\section*{RKKY coupling in graphene: sublattice rule and decay laws}

\subsection*{Premises and conventions}

Graphene is modelled by nearest-neighbour hopping $-t$ with $t>0$ and bond length $d$. An A site has B neighbours at
\begin{equation}
\delta_1=d(0,1),\quad \delta_2=d\left(\tfrac{\sqrt3}{2},-\tfrac12\right),\quad \delta_3=d\left(-\tfrac{\sqrt3}{2},-\tfrac12\right).
\end{equation}
The cell area is $A_c=3\sqrt3\,d^2/2$, and the valleys lie at $\mathbf K=(4\pi/(3\sqrt3\,d),0)$ and $\mathbf K'=-\mathbf K$. The temperature is zero, the electrons do not interact, and the chemical potential is $\mu=\hbar v k_F\ge 0$. Each cone is linearised and its momentum integral is extended to infinity. Results are of leading order in $d/R$ at fixed $y=k_FR$.

Classical unit spins $\mathbf S_1,\mathbf S_2$ couple to electron spins $\mathbf s_r=\frac12 c_r^\dagger\boldsymbol\sigma c_r$ through $\lambda\,\mathbf S_i\cdot\mathbf s_{r_i}$. The interaction energy is taken to second order in $\lambda$ and written $E=J\,\mathbf S_1\cdot\mathbf S_2$, so $J<0$ is ferromagnetic. For an AB pair, $\mathbf R=\mathbf r_A-\mathbf r_B$. The angle of $\mathbf R$ from $\mathbf K-\mathbf K'$ is $\theta$.

\subsection*{Statement}

With $C=\lambda^2A_c^2/(128\pi\hbar v)$, the couplings at neutrality are
\begin{align}
J_{AA}&=J_{BB}=-\frac{C}{R^3}\left[1+\cos((\mathbf K-\mathbf K')\cdot\mathbf R)\right],\label{aa}\\
J_{AB}&=+\frac{3C}{R^3}\left[1+\cos((\mathbf K-\mathbf K')\cdot\mathbf R+\pi-2\theta)\right].\label{ab}
\end{align}
Equal sublattices couple ferromagnetically and opposite ones antiferromagnetically, wherever the bracket is nonzero. For $k_FR\gg1$ the leading terms are
\begin{equation}
J_{AA}\simeq-\frac{8Ck_F}{\pi}\,[\cdots]_{AA}\frac{\sin(2k_FR)}{R^2},\qquad
J_{AB}\simeq+\frac{8Ck_F}{\pi}\,[\cdots]_{AB}\frac{\sin(2k_FR)}{R^2},\label{dop}
\end{equation}
with the same brackets as in \eqref{aa} and \eqref{ab}.

A hollow-site spin that couples with equal strength $\lambda$ to the spin densities of its six surrounding atoms obeys a different law:
\begin{equation}
J_{\rm pl}=\frac{36C}{R^3}\quad(\mu=0),\qquad
J_{\rm pl}\simeq\frac{144\,C}{\pi}\frac{\cos(2k_FR)}{R^3}\quad(k_FR\gg1).\label{pl}
\end{equation}

\subsection*{Proof}

\paragraph{1. Energy and Green's functions.} For a perturbation $V$, the second-order energy is $\frac12\int\frac{d\omega}{2\pi}\,{\rm Tr}[VGVG]$, where $G(z)=(z-H)^{-1}$, $z=\mu+i\omega$, and $\omega$ is an energy. The cross terms appear twice. Since ${\rm tr}[(\mathbf S_1\cdot\boldsymbol\sigma)(\mathbf S_2\cdot\boldsymbol\sigma)]=2\,\mathbf S_1\cdot\mathbf S_2$,
\begin{equation}
J=\frac{\lambda^2}{2}\int_{-\infty}^{\infty}\frac{d\omega}{2\pi}\,G_{12}(\mu+i\omega)\,G_{21}(\mu+i\omega).\label{J}
\end{equation}

\paragraph{2. The two cones.} In the Bloch basis with phases at the true site positions, $H_{AB}(\mathbf k)=f(\mathbf k)=-t\sum_j e^{i\mathbf k\cdot\delta_j}$. The phases $\mathbf K\cdot\delta_j$ are $0,\,2\pi/3,\,-2\pi/3$, so $f(\mathbf K)=0$. The first-order expansions are
\begin{equation}
f(\mathbf K+\mathbf q)=\hbar v(q_x-iq_y),\quad f(\mathbf K'+\mathbf q)=-\hbar v(q_x+iq_y),\quad \hbar v=\tfrac32td.
\end{equation}

\paragraph{3. Real space.} Let $\kappa^2=-z^2/(\hbar v)^2$ with ${\rm Re}\,\kappa>0$. In each valley
\begin{equation}
G_{AA}=\frac{-z}{(\hbar v)^2(q^2+\kappa^2)},\qquad G_{AB}=\frac{-f}{(\hbar v)^2(q^2+\kappa^2)}.
\end{equation}
For real $\kappa>0$, writing $1/(q^2+\kappa^2)=\int_0^\infty ds\,e^{-s(q^2+\kappa^2)}$ and doing the Gaussian integral gives
\begin{equation}
\int\frac{d^2q}{(2\pi)^2}\frac{e^{i\mathbf q\cdot\mathbf R}}{q^2+\kappa^2}
=\frac1{2\pi}\int_0^\infty\frac{ds}{2s}\,e^{-s\kappa^2-R^2/4s}=\frac{K_0(\kappa R)}{2\pi}.
\end{equation}
Analytic continuation extends this to ${\rm Re}\,\kappa>0$. Under the transform $q_x\mp iq_y$ becomes $-i(\partial_x\mp i\partial_y)$, which acts on a radial function as $-ie^{\mp i\theta}\partial_R$. With $K_0'=-K_1$ and both valleys added,
\begin{align}
G_{AA}(\mathbf R,z)&=-\frac{A_cz}{2\pi(\hbar v)^2}K_0(\kappa R)\,2\cos(\mathbf K\cdot\mathbf R),\\
G_{AB}(\mathbf R,z)&=-\frac{iA_c\kappa}{2\pi\hbar v}K_1(\kappa R)\left[e^{i(\mathbf K\cdot\mathbf R-\theta)}-e^{-i(\mathbf K\cdot\mathbf R-\theta)}\right].
\end{align}

\paragraph{4. Products.} Hermiticity of $H$ gives $G_{BA}(-\mathbf R,z)=[G_{AB}(\mathbf R,z^*)]^*$. Using $z^2=-(\hbar v\kappa)^2$,
\begin{align}
G_{AA}(\mathbf R)G_{AA}(-\mathbf R)&=-\left(\frac{A_c\kappa}{2\pi\hbar v}\right)^2K_0^2(\kappa R)\,2[\cdots]_{AA},\\
G_{AB}(\mathbf R)G_{BA}(-\mathbf R)&=+\left(\frac{A_c\kappa}{2\pi\hbar v}\right)^2K_1^2(\kappa R)\,2[\cdots]_{AB}.
\end{align}
The opposite signs are the sublattice rule at neutrality, where $\kappa$ is real. Because $G_{BB}=G_{AA}$, also $J_{BB}=J_{AA}$.

\paragraph{5. Frequency integral.} For $\omega>0$, $\kappa=(\omega-i\mu)/\hbar v$. Negative $\omega$ contributes the complex conjugate. Substituting $x=\kappa R$ in \eqref{J} yields
\begin{equation}
J_{AA}=-\frac{C}{R^3}g_0(y)[\cdots]_{AA},\quad J_{AB}=\frac{C}{R^3}g_1(y)[\cdots]_{AB},\quad
g_\nu(y)=\frac{32}{\pi^2}{\rm Re}\int_{-iy}^{\infty-iy}x^2K_\nu^2(x)\,dx.\label{g}
\end{equation}
At $y=0$ the standard moment
\begin{equation}
\int_0^\infty x^2K_\nu^2(x)\,dx=\tfrac12\Gamma\left(\tfrac32+\nu\right)\Gamma\left(\tfrac32-\nu\right)\Gamma\left(\tfrac32\right)^2
\end{equation}
equals $\pi^2/32$ for $\nu=0$ and $3\pi^2/32$ for $\nu=1$. Hence $g_0(0)=1$ and $g_1(0)=3$, which proves \eqref{aa} and \eqref{ab}.

\paragraph{6. Finite doping.} The integrand is analytic for ${\rm Re}\,x>0$, bounded near the origin and decaying at large ${\rm Re}\,x$, so the path may run from $-iy$ to $0$ and then along the real axis. On the first part, $x=-iu$, $K_0(-iu)=\frac{i\pi}{2}(J_0+iY_0)$ and $K_1(-iu)=-\frac{\pi}{2}(J_1+iY_1)$, with Bessel functions of $u$. Therefore
\begin{equation}
g_0(y)=1-16\int_0^yu^2J_0Y_0\,du,\qquad g_1(y)=3+16\int_0^yu^2J_1Y_1\,du.\label{real}
\end{equation}
For large $y$, insert $x^2K_\nu^2\simeq\frac{\pi}{2}e^{-2x}\left[x+\frac{4\nu^2-1}{4}\right]$ into \eqref{g}. Integration gives
\begin{align}
g_\nu(y)&\simeq\frac{16}{\pi}{\rm Re}\left\{e^{2iy}\left[-\frac{iy}{2}+\frac{1+4\nu^2}{8}\right]\right\}\nonumber\\
&=\frac8\pi y\sin2y+\frac2\pi(1+4\nu^2)\cos2y,\label{asy}
\end{align}
with omitted terms of order $1/y$. The first term proves \eqref{dop}.

\paragraph{7. Hollow sites.} A hexagon centred at $\mathbf c$ has A atoms at $\mathbf c+\delta_j$ and B atoms at $\mathbf c-\delta_j$. The plaquette coupling is the sum of the thirty-six site couplings. At leading order in $d/R$, the displacements within the hexagons matter in the valley phases and can be dropped from $R$, $\theta$ and $g_\nu$. Each valley-oscillating sum then contains the factor
\begin{equation}
\sum_je^{i(\mathbf K-\mathbf K')\cdot\delta_j}=1+e^{4\pi i/3}+e^{-4\pi i/3}=0
\end{equation}
or its conjugate, and vanishes. The eighteen equal-sublattice and eighteen opposite-sublattice pairs leave
\begin{equation}
J_{\rm pl}=\frac{18C}{R^3}\left[g_1(y)-g_0(y)\right].\label{gen}
\end{equation}
At neutrality the bracket is $3-1=2$. At large $y$ the $y\sin2y$ terms in \eqref{asy} cancel and the bracket becomes $(8/\pi)\cos2y$. This proves \eqref{pl}: the $R^{-2}$ term of the site couplings is absent from the leading plaquette coupling. $\blacksquare$

The oscillations of $g_0$ and $g_1$ grow with $k_FR$, while their difference stays bounded. The curves show the integrals \eqref{real} and the bracket of \eqref{gen}, which depend on $k_FR$ alone; the factors $1/R^3$ and the valley brackets are left out.

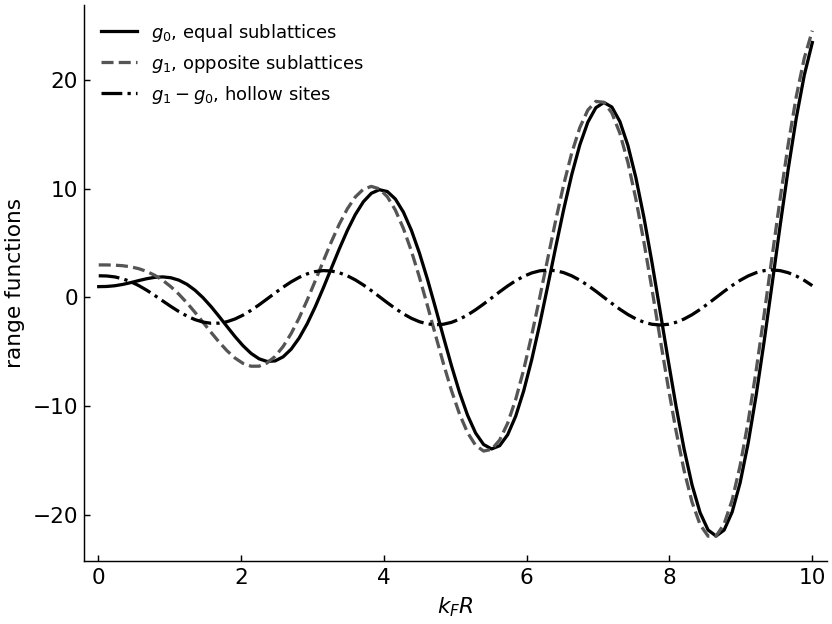

\subsection*{Numerical illustration: two hollow-site adatoms}

Consider two model transition-metal adatoms at hollow sites, with assumed parameters $d=$ 0.14 nm, $t=$ 3 eV and $\lambda=$ 1 eV. Their centres are 10 lattice vectors apart along $x$, each of length $\sqrt3\,d$. Then $\hbar v=$ 0.630 eV nm and $R=$ 2.42 nm.

At neutrality, \eqref{pl} gives $J_{\rm pl}=$ 0.0258 meV, an antiferromagnetic coupling. At $\mu=$ 0.4 eV, $k_FR=$ 1.54. The integrals \eqref{real} give $g_0=$ −0.513 and $g_1=$ −2.86, and \eqref{gen} gives $J_{\rm pl}=$ −0.0303 meV. In this model, doping therefore turns the coupling of the pair ferromagnetic.